\paragraph{``Treat the board as one oscillator.''}
A board of uniform mass per area $m$ and sides $L_x$, $L_y$ is clamped along its four edges to a base with acceleration $a(t)$ normal to the board. A ball grid array sits at its centre, and its mass is left out of the model. The premise is that the board deflects, relative to the base, in one fixed shape:
\begin{equation}
w(x,y,t)=\varphi(x,y)\,q(t),\qquad
\varphi=\sin^2\frac{\pi x}{L_x}\,\sin^2\frac{\pi y}{L_y}.
\label{shape}
\end{equation}
Both $\varphi$ and its normal slope vanish at the edges, as clamping demands. At the centre $\varphi=1$, so $q$ is the central deflection.

The absolute acceleration of a board element is $a+\varphi\ddot q$. Let the elastic restoring force on the coordinate $q$ be $-Kq$ and the damping force $-c\dot q$. The principle of virtual work for a change $\delta q$ then gives
\begin{equation}
\int m\varphi\,(a+\varphi\ddot q)\,dx\,dy+c\dot q+Kq=0 .
\end{equation}
Write $M=\int m\varphi^2\,dx\,dy$, $\omega_0^2=K/M$, $Q=M\omega_0/c$ and $f=\omega_0/2\pi$. Division by $M$ yields
\begin{equation}
\ddot q+\frac{\omega_0}{Q}\dot q+\omega_0^2 q=-P\,a(t),\qquad
P=\frac{\int\varphi\,dx\,dy}{\int\varphi^2\,dx\,dy}.
\label{osc}
\end{equation}
The mean of $\sin^2$ over the board length is $1/2$ and that of $\sin^4$ is $3/8$. Hence
\begin{equation}
P=\frac{(1/2)^2}{(3/8)^2}=\frac{16}{9}.
\end{equation}
The factor $P$ exceeds one because $0\le\varphi<1$ away from the centre, so that $\int\varphi^2\,dx\,dy<\int\varphi\,dx\,dy$.

\paragraph{``The joint stress follows the deflection.''}
The board, package and joints are taken as linear elastic, and the joints as following the board without dynamics of their own. With one shape, every strain is then proportional to $q$. For the most heavily loaded joint,
\begin{equation}
\sigma(t)=\kappa\,q(t),
\label{kappa}
\end{equation}
where $\kappa$ is a stress per central deflection. There is no static stress, so $\sigma$ has zero mean.

\paragraph{``Integrate over the resonance.''}
The base acceleration is a stationary Gaussian process of zero mean. Its density $G$ is one-sided and flat: a frequency interval $df$ at positive frequency contributes $G\,df$ to the mean square acceleration. The response is taken after the starting transient has died out. For $a=e^{i\omega t}$, equation \eqref{osc} gives
\begin{equation}
q=\frac{-P\,e^{i\omega t}}{\omega_0^2-\omega^2+i\omega_0\omega/Q}.
\end{equation}
Multiply $G\,df$ by the squared modulus of this response and set $\omega=\omega_0 r$, so that $df=\omega_0\,dr/2\pi$. The mean square deflection is
\begin{equation}
\langle q^2\rangle=\frac{P^2G}{2\pi\omega_0^3}\,I_0,\qquad
I_n=\int_0^\infty\frac{r^n\,dr}{(1-r^2)^2+r^2/Q^2}.
\label{In}
\end{equation}
The integral needs no contour. The substitution $r\to1/r$ turns $I_0$ into $I_2$, so the two are equal. Add them and divide numerator and denominator by $r^2$:
\begin{equation}
2I_0=\int_0^\infty\frac{(1+r^{-2})\,dr}{(r-1/r)^2+1/Q^2}
=\int_{-\infty}^{\infty}\frac{dy}{y^2+1/Q^2}=\pi Q .
\end{equation}
Here $y=r-1/r$, which rises from $-\infty$ to $\infty$ with $dy=(1+r^{-2})\,dr$. Thus $I_0=I_2=\pi Q/2$, and the rms joint stress $s$ obeys
\begin{equation}
s^2=\kappa^2\langle q^2\rangle=\frac{\kappa^2P^2GQ}{4\omega_0^3}
=\frac{\kappa^2P^2GQ}{32\pi^3f^3}.
\label{rms}
\end{equation}

\paragraph{``Why $f^{-3/2}$, when a sine gives $f^{-2}$?''}
At resonance, a sinusoidal base acceleration of amplitude $a_0$ produces the deflection amplitude $PQa_0/\omega_0^2$. At fixed $a_0$ and $Q$ this falls as $f^{-2}$. Equation \eqref{rms} can be arranged as
\begin{equation}
\langle q^2\rangle=\left(\frac{PQ}{\omega_0^2}\right)^2 G\,B,\qquad
B=\frac{\pi f}{2Q}.
\end{equation}
The effective bandwidth $B$ is proportional to $f/Q$. At fixed $Q$, a board with a higher $f$ therefore collects more mean square acceleration from a flat density, and this returns a factor $f^{1/2}$ to the rms deflection.

\paragraph{``There are $f$ cycles per second.''}
Multiplying the integrand of the mean square by $\omega^2$ gives the mean square rate. It contains $\omega_0^2I_2$ where $\langle q^2\rangle$ contains $I_0$. Since $I_2=I_0$,
\begin{equation}
\langle\dot\sigma^2\rangle=\omega_0^2 s^2 .
\label{rate}
\end{equation}
Stationarity gives $0=d\langle\sigma^2\rangle/dt=2\langle\sigma\dot\sigma\rangle$. The jointly Gaussian variables $\sigma$ and $\dot\sigma$ are uncorrelated and hence independent at equal times. Rice's formula for the mean rate of upward zero crossings then reads
\begin{equation}
\nu_0=\int_0^\infty v\,p(\sigma=0,\dot\sigma=v)\,dv
=\frac{\omega_0s}{2\pi s}=f .
\end{equation}
One cycle is counted per upward crossing, so the mean cycle rate is $f$, the undamped resonance frequency.

\paragraph{``The process is narrow-band.''}
This phrase has to supply a definite amplitude for each cycle. Take $Q>1/2$ and follow the state $(\sigma,\dot\sigma/\omega_0)$ over one damped period, $2\pi/\bigl(\omega_0\sqrt{1-1/4Q^2}\bigr)$. Without forcing, the state returns to itself multiplied by
\begin{equation}
\rho=\exp\left(-\frac{\pi}{Q\sqrt{1-1/4Q^2}}\right).
\label{rho}
\end{equation}
A flat density makes the forcing during this period independent of the state at its start. Each component of the state has variance $s^2$ at both ends of the period. The forcing must therefore supply the variance $(1-\rho^2)s^2$. The mean square change of either component over the period is
\begin{equation}
(1-\rho)^2s^2+(1-\rho^2)s^2=2(1-\rho)s^2 .
\end{equation}
As $Q\to\infty$ at fixed $s$, $\rho\to1$ and this change vanishes. The variance supplied by the forcing accumulates with time, so at moments inside the period it is no larger than at the end. In the same limit the free motion becomes a uniform rotation of the state. Each cycle is then a sinusoid of constant amplitude, and this limit is the narrow-band premise used from here on.

\paragraph{``The amplitudes are Rayleigh distributed.''}
Define the amplitude $S$ and phase $\theta$ by
\begin{equation}
\sigma=S\cos\theta,\qquad -\dot\sigma/\omega_0=S\sin\theta .
\end{equation}
By \eqref{rate}, the two left sides are independent Gaussian variables with the same variance $s^2$. Their joint density depends on $S$ alone, and the area element is $S\,dS\,d\theta$. Integration over $\theta$ from $0$ to $2\pi$ gives
\begin{equation}
p(S)=\frac{S}{s^2}\exp\left(-\frac{S^2}{2s^2}\right),\qquad S\ge0 .
\label{ray}
\end{equation}
This is a distribution over time. In the narrow-band limit all cycles have the duration $1/f$, so it is also the distribution over cycles.

\paragraph{``Use the fatigue curve.''}
At constant amplitude $S$ and zero mean stress, a joint survives
\begin{equation}
N(S)=C\,S^{-b},\qquad b>0,
\label{sn}
\end{equation}
cycles. The power law is taken to hold at all amplitudes. Here $S$ is the amplitude, half the distance from trough to peak. If a curve is stated for the full range $R=2S$ as $N=C_RR^{-b}$, its constant must be converted by $C=2^{-b}C_R$. Inserting $C_R$ for $C$ would overstate the life by the factor $2^b$.

\paragraph{``Sum the damage.''}
Miner's rule assigns the damage $1/N(S)=S^b/C$ to a cycle of amplitude $S$, whatever its place in the sequence, and sets failure at a total of one. In the narrow-band limit the sum over cycles becomes a time integral:
\begin{equation}
D(t)=\frac{f}{C}\int_0^tS(t')^b\,dt',\qquad
\langle D(t)\rangle=\frac{f\,t}{C}\,\langle S^b\rangle .
\label{damage}
\end{equation}
The second relation uses stationarity. For the moment, set $u=S^2/2s^2$, so that $du=S\,dS/s^2$ and $S^b=(\sqrt2\,s)^b\,u^{b/2}$. With \eqref{ray},
\begin{equation}
\langle S^b\rangle=(\sqrt2\,s)^b\int_0^\infty u^{b/2}e^{-u}\,du
=(\sqrt2\,s)^b\,\Gamma\left(1+\frac b2\right).
\label{moment}
\end{equation}
The mean life time $T$ is defined by $\langle D(T)\rangle=1$. Therefore
\begin{equation}
\boxed{\,T=\frac{C}{f\,(\sqrt2\,s)^b\,\Gamma(1+b/2)}\,}
\label{life}
\end{equation}

\paragraph{``Mean life: the mean of what?''}
Equation \eqref{life} gives the time at which the mean damage is one. An individual joint fails at the random time $t_C$ at which its own integral reaches $C$:
\begin{equation}
f\int_0^{t_C}S(t')^b\,dt'=C .
\end{equation}
The stress is a stationary Gaussian process with a spectral density, and such a process is ergodic. The time average of $S^b$ therefore tends to $\langle S^b\rangle$ with probability one. If $C\to\infty$ at fixed $f$, $s$, $b$ and finite $Q$, then $t_C\to\infty$ and $t_C/T\to1$. In this limit the definition by mean damage also describes the individual joint. The scatter of $C$ from joint to joint is outside the model.

\paragraph{``Could a sine of the same rms stress replace the noise?''}
A sinusoid of frequency $f$ and rms value $s$ has the amplitude $\sqrt2\,s$ and gives the life $C/[f(\sqrt2\,s)^b]$. Random vibration changes this by the factor $1/\Gamma(1+b/2)$. The gamma function is convex for positive argument and equals one at the arguments 1 and 2. Hence $\Gamma(1+b/2)>1$ for $b>2$, and the random life is then shorter. At $b=2$ the two lives agree, since damage then measures the mean square stress.

\paragraph{``Which cycles do the damage?''}
The damage density over amplitude is proportional to $S^{b+1}e^{-S^2/2s^2}$. Setting the derivative of its logarithm to zero gives $(b+1)/S=S/s^2$, so the maximum lies at
\begin{equation}
S_{\max}=s\sqrt{b+1}.
\label{smax}
\end{equation}
The most frequent amplitude, from \eqref{ray}, is $s$. The share of the damage due to amplitudes above $ks$ follows from \eqref{moment} with the lower limit $u=k^2/2$:
\begin{equation}
\eta(k)=\frac{1}{\Gamma(1+b/2)}\int_{k^2/2}^{\infty}u^{b/2}e^{-u}\,du .
\label{share}
\end{equation}

\paragraph{``Life rises as a power of the resonance frequency.''}
Insert \eqref{rms} into \eqref{life}. Since $(\sqrt2\,s)^2=\kappa^2P^2GQ/(16\pi^3f^3)$,
\begin{equation}
T=\frac{C}{\Gamma(1+b/2)}
\left(\frac{16\pi^3}{\kappa^2P^2GQ}\right)^{b/2}f^{\,3b/2-1}.
\label{scaling}
\end{equation}
With $C$, $b$, $\kappa$, $P$, $G$ and $Q$ held fixed, $T\propto f^{\,3b/2-1}$. The term $3b/2$ comes from the smaller deflection, and the term $-1$ from the faster count of cycles. The life rises with $f$ when $b>2/3$.

\paragraph{``So make the board thicker?''}
The exponent in \eqref{scaling} requires a fixed $\kappa$. Suppose instead that a change of design makes $\kappa\propto f^p$. Then $s\propto f^{\,p-3/2}$, and
\begin{equation}
T\propto f^{\,b(3/2-p)-1}.
\label{general}
\end{equation}
Consider a uniform thin plate of thickness $h$ with fixed material, sides and shape. Its bending stiffness gives $K\propto h^3$, while $M\propto h$, so $f\propto h$. The surface strain is $h/2$ times the curvature, and the curvature per central deflection is fixed by the shape. If the joint stress is proportional to this surface strain with a fixed factor, then $\kappa\propto h\propto f$. This is the case $p=1$, and $T\propto f^{\,b/2-1}$. Under this premise, using the exponent $3b/2-1$ for a thickness change would overstate the gain by the factor $f^{\,b}$, with $f$ taken relative to its old value.

\paragraph{``Put in numbers.''}
Take a model ball grid array at the centre of a clamped board with an assumed resonance at 200 Hz and an assumed $Q$ of 20. The base supplies a flat one-sided density $G$ of 4 (m/s$^2$)$^2$/Hz. The assumed stress per central deflection is $\kappa=$ 60 MPa/mm. The assumed fatigue curve has $b=$ 6 and passes through 1 million cycles at an amplitude $S_1$ of 40 MPa, so that $C=N_1S_1^b$ with $N_1$ this number of cycles.

Equation \eqref{rms} gives an rms central deflection of 0.178 mm and an rms joint stress $s$ of 10.7 MPa. The gamma factor is $\Gamma(1+b/2)=$ 6. The mean life time from \eqref{life} is
\begin{equation}
T=\frac{N_1}{f\,\Gamma(1+b/2)}\left(\frac{S_1}{\sqrt2\,s}\right)^b
=78.6\ \text{hours}.
\end{equation}
This value applies the narrow-band limit to an oscillator whose factor \eqref{rho} is $\rho=$ 0.855.

The damage density peaks at an amplitude of 28.3 MPa, by \eqref{smax}. Amplitudes above $3s$ contribute 34.2 percent of the damage, by \eqref{share}, although they make up 1.11 percent of the cycles, the integral of \eqref{ray} above $3s$.

The damage is distributed over larger amplitudes than the cycles are, as the figure shows with both densities against $S/s$ for $b=$ 6, each scaled to unit area. The cycles are most frequent at $S=s$, whereas the damage density peaks at $S=$ 2.65 $s$. To the right of the line $S=3s$ the cycle density has almost vanished, while a substantial part of the damage still lies there.

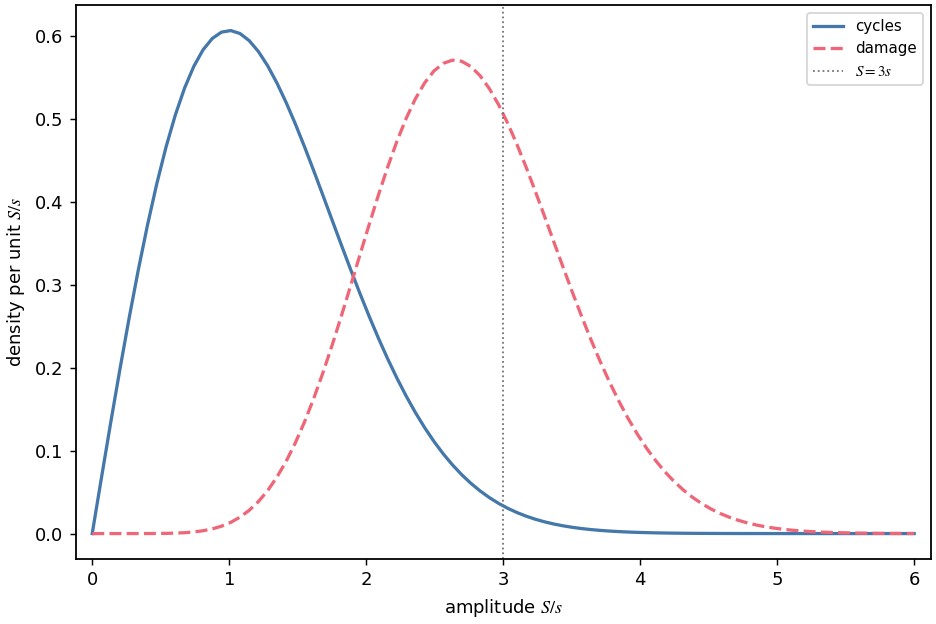

Now let the resonance frequency rise by the factor 1.25. At fixed $\kappa$ the life grows by the factor 5.96, to 468 hours. If the same rise comes from a thicker board with $\kappa\propto f$, the life grows by the factor 1.56, to 123 hours. All these lives belong to the model and its assumed parameters.